Spin–spin zero-field splitting tensor of a single determinant

A defect with total spin S ≥ 1 can have spin levels that are split without any magnetic field. This page derives the part of the splitting that comes from the magnetic dipole coupling between the electrons, for a state described by one Slater determinant. The result is

D_ab = C / [2S(2S − 1)] · Σ_(k<l) χ_kl ⟨Φ_kl| (r²δ_ab − 3 r_a r_b)/r⁵ |Φ_kl⟩, with C = (μ0/4π)(g μB)².

The sum runs over pairs of occupied spin orbitals. χ_kl is +1 for parallel and −1 for antiparallel spins, Φ_kl is the antisymmetrised product of the two spatial orbitals, and r is the vector between the two electrons.

1. Premises and conventions

(a) Without magnetic coupling, the Hamiltonian does not contain spin. The level of interest is one spin multiplet: 2S + 1 degenerate states |S M⟩, with M = −S … S, and no further orbital degeneracy.

(b) The state with M = S is a single determinant Ψ of orthonormal spin orbitals. Each spatial orbital occupied with spin β is also occupied with spin α. There are Nα electrons with spin α and Nβ with spin β.

(c) The splitting is computed to first order in the magnetic dipole coupling. Spin–orbit coupling is left out.

(d) Spin operators s are dimensionless, with s_z = ±1/2. The moment of an electron is m = −g μB s.

(e) The spatial orbitals are continuous with bounded slope. Integrals over the distance r of two electrons are taken with a small ball around r = 0 removed, and the radius of the ball then goes to zero.

(f) The spin Hamiltonian is written as S·D·S, where D is an energy tensor. Other conventions for the prefactor would change the numbers in D.

Indexes a, b, c, d stand for x, y, z. Indexes i, j label electrons, k, l label occupied spin orbitals, and p, q label sites.

2. The determinant has a definite total spin

The operator S₊ = S_x + iS_y turns one β spin into α, summed over all electrons. By premise (b) the target spin orbital is already occupied, so each term contains the same spin orbital twice and vanishes. Hence S₊Ψ = 0.

Each α electron contributes 1/2 to S_z and each β electron −1/2, so S_z Ψ = MΨ with M = (Nα − Nβ)/2. With the identity S² = S₋S₊ + S_z(S_z + 1),

S²Ψ = M(M + 1)Ψ.

So Ψ is the state with total spin S = (Nα − Nβ)/2 and M = S. The other members of the multiplet follow by applying S₋.

3. The coupling as a product of two rank-2 tensors

Two magnetic dipoles m₁ and m₂ separated by r have the energy

(μ0/4π) [ m₁·m₂/r³ − 3 (m₁·r)(m₂·r)/r⁵ ].

Inserting m = −g μB s and summing over electron pairs gives

H_SS = C Σ_(i<j) Σ_ab T_ab(r_ij) s_ia s_jb,

T_ab(r) = (r²δ_ab − 3 r_a r_b)/r⁵.

The two minus signs of the moments cancel. The dipole coupling also has a contact part, proportional to δ(r_ij) s_i·s_j. It is a scalar under a common rotation of all spins, so it shifts all 2S + 1 states equally and does not contribute to the splitting. It is dropped here.

T is symmetric. Its trace is (3r² − 3r²)/r⁵ = 0 for r > 0. Define the symmetric, traceless spin tensor of a pair,

Q_ab(i,j) = (s_ia s_jb + s_ib s_ja)/2 − δ_ab s_i·s_j/3.

Because T is symmetric, only the symmetric part of s_ia s_jb survives in the sum over a and b. Because T is traceless, subtracting the δ_ab term changes nothing. Therefore

H_SS = C Σ_(i<j) Σ_ab T_ab(r_ij) Q_ab(i,j).

4. Projection onto the multiplet

To first order, the level splits according to the eigenvalues of P H_SS P, where P projects onto the 2S + 1 states |S M⟩. To find this matrix, separate the spatial indexes from the spin indexes and consider

A_cd,ab = C Σ_(i<j) T_cd(r_ij) Q_ab(i,j).

Hold c and d fixed. The factor T_cd acts on positions and commutes with all spins. Under a common rotation of the spins, the components labelled by ab therefore transform as a symmetric, traceless tensor, which is an irreducible tensor of rank 2.

The total spin offers another tensor of the same kind:

Θ_ab = (S_a S_b + S_b S_a)/2 − δ_ab S(S + 1)/3.

The Wigner–Eckart theorem states that, within one multiplet of definite S, the matrix elements of two irreducible tensors of equal rank are proportional, provided that the reference tensor does not vanish there. For S ≥ 1, Θ does not vanish (section 5 gives one nonzero element). One constant serves all components ab and all pairs M, M′. It still depends on c and d, so call it D_cd:

P A_cd,ab P = D_cd Θ_ab.

The coupling H_SS is the sum of A_cd,ab with c = a and d = b. Hence

P H_SS P = Σ_ab D_ab Θ_ab.

D_cd depends linearly on T_cd, so D is symmetric and traceless like T. The δ_ab term of Θ then drops out, and

P H_SS P = Σ_ab D_ab S_a S_b = S·D·S.

This identifies the constants D_ab as the zero-field splitting tensor. It also provides a shortcut: every component D_cd can be found from the single spin component ab = zz and the single state M = S.

5. The total-spin side

In the state M = S, S_z² has the value S². Therefore

⟨Θ_zz⟩ = S² − S(S + 1)/3 = S(2S − 1)/3.

This is positive for S ≥ 1. Taking the expectation value of the proportionality in Ψ yields

D_cd · S(2S − 1)/3 = C ⟨Ψ| Σ_(i<j) T_cd(r_ij) Q_zz(i,j) |Ψ⟩.

The remaining task is the expectation value on the right.

6. Reduction to pairs of spin orbitals

Let o(1,2) = T_cd(r₁₂) Q_zz(1,2). It is unchanged when the two electrons are exchanged, since T_cd(−r) = T_cd(r) and Q_zz is symmetric in the two spins.

Write the determinant as a signed sum over all assignments of N electrons to N spin orbitals, divided by √(N!). The operator o(i,j) acts on two electrons. The other N − 2 electrons contribute overlaps of orthonormal spin orbitals, so each of them must sit in the same spin orbital on both sides of the matrix element. The two active electrons can then occupy their two spin orbitals k and l either in the same order on both sides, with sign +, or in exchanged order, with sign −. Counting the assignments gives the Slater–Condon rule

⟨Ψ| Σ_(i<j) o(i,j) |Ψ⟩ = Σ_(k<l) [ ⟨kl|o|kl⟩ − ⟨kl|o|lk⟩ ].

In ⟨kl| the first entry belongs to electron 1 and the second to electron 2.

Each matrix element is a spatial integral times a spin factor. For spatial orbitals φ_k and φ_l define

J_kl = ⟨φ_k φ_l| T_cd |φ_k φ_l⟩,
K_kl = ⟨φ_k φ_l| T_cd |φ_l φ_k⟩.

7. Spin factors

From the definition, Q_zz(1,2) = s_1z s_2z − s₁·s₂/3.

Parallel spins. In the state αα, s_1z s_2z = 1/4 and ⟨s₁·s₂⟩ = 1/4. The factor is 1/4 − 1/12 = 1/6. Exchanging the two spin orbitals leaves the spin state αα as it is, so the direct and exchange terms have the same factor. The pair contributes

(1/6)(J_kl − K_kl).

The pair ββ has the same factors, since both spin products are unchanged when all spins are reversed.

Antiparallel spins, direct term. In the state αβ, s_1z s_2z = −1/4 and ⟨s₁·s₂⟩ = −1/4, because the x and y products flip both spins and have no diagonal element. The factor is −1/4 + 1/12 = −1/6.

Antiparallel spins, exchange term. The element needed is ⟨αβ|Q_zz|βα⟩. The product s_1z s_2z is diagonal and gives zero. The x and y products give 1/4 each, so ⟨αβ|s₁·s₂|βα⟩ = 1/2, and the factor is −(1/3)(1/2) = −1/6.

The pair therefore contributes

(−1/6) J_kl − (−1/6) K_kl = −(1/6)(J_kl − K_kl).

The exchange integral thus appears for antiparallel pairs as well. It comes from the part of the dipole coupling that flips both spins.

Both cases are covered by (χ_kl/6)(J_kl − K_kl), with χ_kl = +1 for parallel and −1 for antiparallel spins.

8. The antisymmetrised pair function

Define

Φ_kl(r₁, r₂) = [ φ_k(r₁)φ_l(r₂) − φ_l(r₁)φ_k(r₂) ]/√2.

Its expectation value of T_cd has four terms. Renaming the two electrons shows that the two direct terms are equal and that the two exchange terms are equal. Together with the factor 1/2 from the normalisation,

⟨Φ_kl|T_cd|Φ_kl⟩ = J_kl − K_kl.

This form also shows that the integral is finite. Φ_kl vanishes at r = 0, and by premise (e) its size near that point is at most proportional to r. The integrand |Φ_kl|² T_cd then grows at most as r²/r³ = 1/r, and the volume element r² dr makes the integral converge.

9. The result

Insert sections 7 and 8 into section 5:

D_cd · S(2S − 1)/3 = (C/6) Σ_(k<l) χ_kl ⟨Φ_kl|T_cd|Φ_kl⟩.

Multiplying by 3/[S(2S − 1)] gives

D_ab = C / [2S(2S − 1)] · Σ_(k<l) χ_kl ⟨Φ_kl| (r²δ_ab − 3 r_a r_b)/r⁵ |Φ_kl⟩,

which is the formula stated at the top. It holds under premises (a) to (f).

10. Closed shells cancel

Let c be a doubly occupied spatial orbital and u a singly occupied one with spin α. The pair cα–uα enters with χ = +1 and the pair cβ–uα with χ = −1. Both have the same spatial function Φ_cu, so they cancel.

Two different doubly occupied orbitals form four pairs, two parallel and two antiparallel, again with the same spatial function. They cancel too. The two electrons within one doubly occupied orbital have Φ_cc = 0.

What remains are the pairs among the 2S singly occupied orbitals, all with χ = +1. Their number is 2S(2S − 1)/2 = S(2S − 1). So D_ab is C/2 times the mean of ⟨Φ_kl|T_ab|Φ_kl⟩ over the pairs of unpaired electrons.

For S = 1 there is one such pair, and D_ab = (C/2)⟨Φ|T_ab|Φ⟩. Replacing its two orbitals by another orthonormal pair from the same two-dimensional space multiplies Φ by the determinant of the unitary transformation, a phase factor. The tensor does not change.

11. The parameters D and E

In the principal axes of the tensor, define

D = (3/2) D_zz, E = (D_xx − D_yy)/2.

Since the trace is zero, D_xx = −D/3 + E, D_yy = −D/3 − E and D_zz = 2D/3. Inserting these into S·D·S and using S_x² + S_y² = S(S + 1) − S_z² gives

S·D·S = D [ S_z² − S(S + 1)/3 ] + E (S_x² − S_y²).

For S = 1 and E = 0, the two states M = ±1 lie at the energy D above the state M = 0. If D is negative, they lie below it.

12. Two point spins

Place two unpaired electrons with S = 1 at two fixed points a distance r apart, and let z run along the line between them. Then T_zz = (r² − 3r²)/r⁵ = −2/r³, and

D = (3/2)(C/2)(−2/r³) = −3C/(2r³).

With an assumed g of 2 for each electron, C/h = 51.9 MHz nm³, and

D/h = −77.9 MHz nm³ / r³.

If the line between the points is perpendicular to z instead, T_zz = 1/r³. The quantity (3/2) D_zz is then +3C/(4r³), half as large and of opposite sign. This case is used below.

13. Numerical illustration: a three-site model of the negative boron vacancy in hBN

The model. The defect is represented by three equivalent sites at the corners of an equilateral triangle in the plane of the layer, with z normal to the plane. Each site p carries one real orbital w_p. The orbitals are assumed to be so compact that the products w_p w_q vanish for p ≠ q and that the distance between electrons on different sites equals the distance between the sites. Four electrons are assumed to occupy the three sites: two in the symmetric combination

φ_s = (w₁ + w₂ + w₃)/√3,

and one each, both with spin α, in

φ_1 = (2w₁ − w₂ − w₃)/√6,
φ_2 = (w₂ − w₃)/√2.

This determinant satisfies premise (b), with Nα = 3, Nβ = 1 and S = 1.

The pair function. By section 10 only the pair φ_1, φ_2 contributes. If c_p and d_p are the coefficients of φ_1 and φ_2, then

Φ = Σ_(p<q) (c_p d_q − d_p c_q) · [ w_p(r₁)w_q(r₂) − w_q(r₁)w_p(r₂) ]/√2.

Terms with both electrons on one site are absent, because their coefficient is c_p d_p − d_p c_p = 0. The three remaining coefficients are

sites 1 and 2: (2/√6)(1/√2) = 1/√3,
sites 1 and 3: (2/√6)(−1/√2) = −1/√3,
sites 2 and 3: (−1/√6)(−1/√2) − (1/√2)(−1/√6) = 1/√3.

Each pair of sites thus has the weight 1/3. Cross terms between different pairs of sites contain a product w_p w_q with p ≠ q and vanish.

The tensor. Let L be the side of the triangle. All three sides lie in the plane, so T_zz = 1/L³ for each pair, and ⟨T_zz⟩ = 1/L³. The sides point along directions 60° apart. The mean of cos² over these directions is 1/2, which gives ⟨T_xx⟩ = ⟨T_yy⟩ = (1 − 3/2)/L³ = −1/(2L³). The mean of sin·cos is zero, so ⟨T_xy⟩ = 0. The components xz and yz vanish because no side has a z component. Therefore E = 0 and

D = (3/2)(C/2)/L³ = 3C/(4L³).

A check that does not use section 10. The three α electrons fill all three sites, and the β electron has the amplitude 1/√3 on each. The determinant is thus a superposition of three configurations of equal weight. In each, one site is doubly occupied and has no net spin, while the other two sites carry parallel spins. The coupling does not move electrons between sites, so its expectation value is the mean over three pairs of point spins. This is the same average as before.

The numbers. With an assumed side L = 0.25 nm and the g of section 12,

D/h = 2.49 GHz.

D is positive, so the states M = ±1 lie above M = 0 by this amount.

Now set a target splitting of D/h = 3.5 GHz for the model. Solving D = 3C/(4L³) for the side gives

L = [3C/(4D)]^(1/3) = 0.223 nm.

The target exceeds the splitting found for the assumed side, and the model reaches it with a smaller triangle. This length is a parameter of the point-site model and not a bond length of the crystal.

The splitting falls steeply as the triangle grows, and more gently at larger sides. The plot shows D/h of the three-site model against the side L, with g = 2 held fixed. The curve meets the target of 3.5 GHz at L = 0.223 nm and has dropped to 2.49 GHz at the assumed side of 0.25 nm.

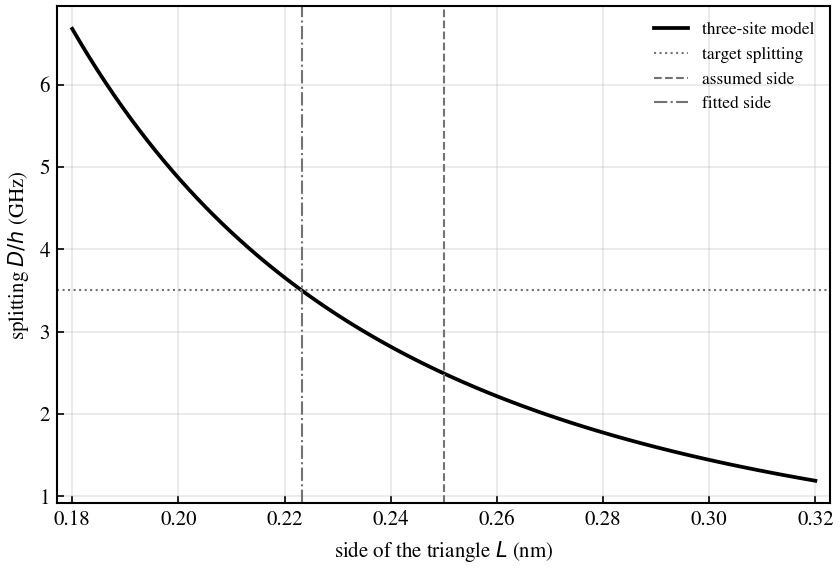

